NODULE GROWN FROM A SPHERICAL SEED: THE PARABOLIC LAW

1. Statement

System: a silicon wafer carries one spherical particle, the seed, and is coated with a stack of alternating SiO₂ and Si₃N₄ layers. The model is geometric: seed and layers enter through lengths alone.

Given: seed diameter d = 100 nm, total stack thickness t = 500 nm.

Result: the nodule meets the flat film surface in a circle of diameter

D = √(8 d t).

For the given stack D = 632 nm.

Conventions
• r = d/2 is the seed radius.
• z is height above the wafer. ρ is distance from the vertical axis through the contact point.
• The seed centre C lies at ρ = 0, z = r. The seed touches the wafer at ρ = 0, z = 0.
• s = √(ρ² + (z − r)²) is the distance of a point from C.
• τ is the thickness already deposited on the flat wafer, 0 ≤ τ ≤ t. It serves as the clock.
• The groove is the circle where the coating of the seed meets the flat film. Its radius at τ = t is D/2.

Conformal growth means: every exposed surface element advances along its own outward normal, and at any instant all elements advance at the same speed. The speed may change from layer to layer. With τ as clock it equals 1 throughout.

2. Route A: first arrival

Method: find which surface reaches each point of the empty space first.

A1. Arrival thickness.
Take a point P at (ρ, z) outside the seed, with z > 0. Its distance from the wafer is z. Its distance from the seed is s − r. A front advancing along normals at speed 1 covers a distance τ while the clock runs to τ. The flat front would therefore reach P at τ = z, the seed front at τ = s − r.

A2. No blocking.
Let Q be the point of the initial solid nearest to P. For any point P′ on the segment QP, Q is also a nearest point: a solid point closer to P′ than Q would, by the triangle inequality, be closer to P than Q. So no other front arrives at P′ before the one from Q. The path from Q to P stays open until that front has run along it, and P is filled at

τ(P) = min(z, s − r).

A3. Boundary of the nodule.
Material grown from the seed fills the points with s − r < z. Material grown from the wafer fills those with s − r > z. The boundary is

s = z + r.

The left side is the distance from C, the right side the distance from the plane z = −r. The boundary is thus a paraboloid of revolution with focus C and directrix plane z = −r.

A4. Equation of the boundary.
Square both sides:

ρ² + (z − r)² = (z + r)²
ρ² = 4 r z.

A5. Film surface.
At the end of deposition the flat surface lies at z = t. The groove lies on it and on the boundary, so

(D/2)² = 4 r t = 2 d t
D² = 8 d t.  ∎

A6. No pore under the seed.
At clock reading τ the empty space is the set z > τ, s > r + τ. Move any of its points horizontally away from the axis: z stays fixed and s grows, so the point stays in empty space. Every empty point is thus connected to the open region beside the seed. No closed pore forms.

3. Route B: motion of the groove

Method: find the local direction in which the groove moves, then integrate its path. No arrival times or distances from the seed are used.

B1. Velocity of the groove.
Let θ be the angle between the upward vertical and the outward normal of the seed coating at the groove, 0 < θ < π. In components (ρ, z) this normal is (sin θ, cos θ). The normal of the flat film is (0, 1).

A point that stays on a moving surface has a velocity whose normal component equals the normal speed of that surface. The groove stays on both surfaces:

flat film: dz/dτ = 1
seed coating: sin θ · dρ/dτ + cos θ · dz/dτ = 1.

Hence the slope of the groove path is

u ≡ dρ/dz = (1 − cos θ)/sin θ = tan(θ/2).

It is positive, so ρ increases along the path and can serve as the independent variable.

B2. Direction of the normal.
Equal normal speed turns a sphere into a concentric sphere. The normal at the groove therefore lies on a line through C:

z − r = ρ cot θ.

With cot θ = (1 − u²)/(2u) this becomes

z − r = (ρ/2)(1/u − u).

This is a differential equation for the path, since u = dρ/dz.

B3. Differentiate with respect to ρ.
Write u′ = du/dρ. The left side gives dz/dρ = 1/u. The right side gives

(1/2)(1/u − u) − (ρ/2)(1 + u²) u′/u².

Bring all terms to one side:

[(1 + u²)/(2u²)] · (u + ρ u′) = 0.

The bracket is positive. The second factor is the derivative of ρu, so

ρ u = c, a constant.

B4. Fix the constant.
Insert u = c/ρ into the equation of B2:

z − r = ρ²/(2c) − c/2.

The groove starts at the contact point, ρ = 0 and z = 0. This gives c = 2r = d, and

ρ² = 4 r z.

B5. Film surface.
At z = t the groove radius is D/2:

D²/4 = 4 r t = 2 d t, so D = √(8 d t).  ∎

4. Consequences

Groove angle. From u = c/ρ with ρ = 2√(r t):

tan(θ/2) = √(r/t) = √(d/(2t)).

θ is also the angle between the flat surface and the tangent of the nodule at the groove, measured in a vertical section through the axis.

Rate of widening. Differentiating D² = 8 d t at fixed d gives

dD/dt = √(2d/t) = 2 tan(θ/2).

At the end of the given stack, each further nanometre of film widens the nodule at the rate of 0.632 nm.

Table for d = 100 nm

t (nm) | D (nm) | θ (degrees)
50 | 200 | 90.0
100 | 283 | 70.5
200 | 400 | 53.1
500 | 632 | 35.1

Height. The top of the seed coating lies at z = d + t, the flat surface at z = t. The nodule stands out by d at every thickness.

Widest part. The outer surface of the seed coating is a sphere of radius r + t about C.
• t < r: C lies above the film surface. The coated seed is widest at z = r, with diameter 2(r + t), and overhangs the groove. D is then the diameter at the film surface and not the largest diameter seen from above.
• t ≥ r: C lies at or below the film surface. The exposed cap narrows upward from the groove, and D is its largest diameter. The given stack belongs to this case.

Volume. Between wafer and film surface the paraboloid encloses

∫₀ᵗ π · 4 r z dz = 2π r t² = π d t².

This is half the volume of the cylinder of diameter D and height t.

Late arrival. Let the seed land on the flat film when thickness t₀ is already present. That surface then plays the part of the wafer, and the later film has thickness t − t₀:

D = √(8 d (t − t₀)).

5. Exercises

(a) Landing depth. In a stack of thickness t = 500 nm a nodule stands out by 80 nm and has D = 400 nm. Both readings are made up. When did the seed land?

Solution. The protrusion equals the seed diameter, so d = 80 nm. The film deposited after landing has thickness D²/(8d) = 250 nm. The seed landed at t₀ = 250 nm.

(b) Touching nodules. Two seeds of diameter d = 100 nm rest on the wafer with centres L = 400 nm apart. At what thickness do their grooves touch?

Solution. Each groove has radius D/2, so they touch when D = L:

t = L²/(8d) = 200 nm.

The overhanging parts do not meet earlier. They exist for t < r, and their diameter 2(r + t) is then below 4r = 2d, which is smaller than L.

6. What each route assumes

Shared premises
• The seed is a sphere that touches a flat wafer at one point. It neither moves nor deforms.
• Growth is conformal, including the recess beneath the seed.
• Deposited material stays where it was deposited.
• No other seed's coating reaches the nodule.

Route A
• Uses equal speed to turn arrival order into a comparison of distances.
• Needs the whole history of both fronts, from the initial surfaces onward.
• Needs no smooth groove path and solves no differential equation.
• Assigns every point of the film to seed or wafer. Closed pores are excluded separately, by the connectedness of the empty space in A6.

Route B
• Uses equal speed twice: between cap and flat film, to obtain u = tan(θ/2), and over the seed coating, to keep its normals on lines through C.
• Needs a differentiable groove path that starts at the contact point.
• Does not use the radius r + τ of the coated seed.
• Gives the path of the groove, and with it the angle θ directly.

Role of equal speed. Let the seed coating advance k times as fast as the flat film, with k ≥ 1 constant, each material keeping the speed of the surface it grew from. The arrival thicknesses are now z and (s − r)/k, and the boundary becomes s = r + k z.

Blocking is again absent. Consider a boundary point and the function f = s − r − k z.
• On the radial line from the seed to that point, f is linear in s, negative at the seed and zero at the end. The seed front arrives first all along it.
• On the vertical line from the wafer, df/dz = cos θ′ − k < 0, where θ′ is the angle between the upward vertical and the line from C to the current point. So f is positive until the end, and the flat front arrives first all along it.

Squaring s = r + k z gives

ρ² = 2(1 + k) r z + (k² − 1) z²
D² = 4(1 + k) d t + 4(k² − 1) t².

The quadratic term vanishes for k = 1 and for no larger k. Within this family the parabola therefore rests on equal speeds. For an assumed k = 1.1 the given stack has D = 794 nm instead of 632 nm.

The stack thickness t is varied at fixed d = 100 nm, and the groove diameter D is plotted on logarithmic axes for k = 1 and k = 1.1. Equal speeds give a straight line of slope 1/2. The curve for the faster seed coating lies close to this line for thin stacks and rises ever further above it as the quadratic term takes over.

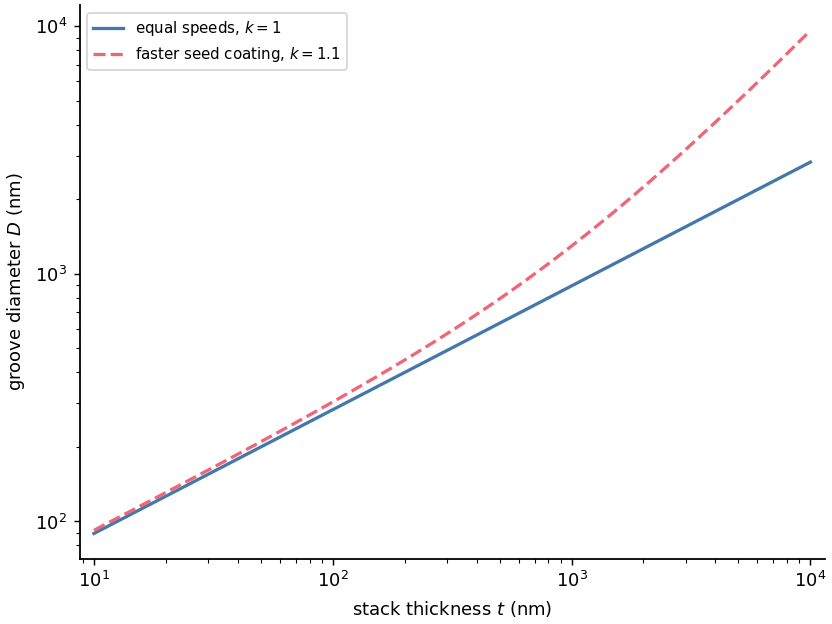

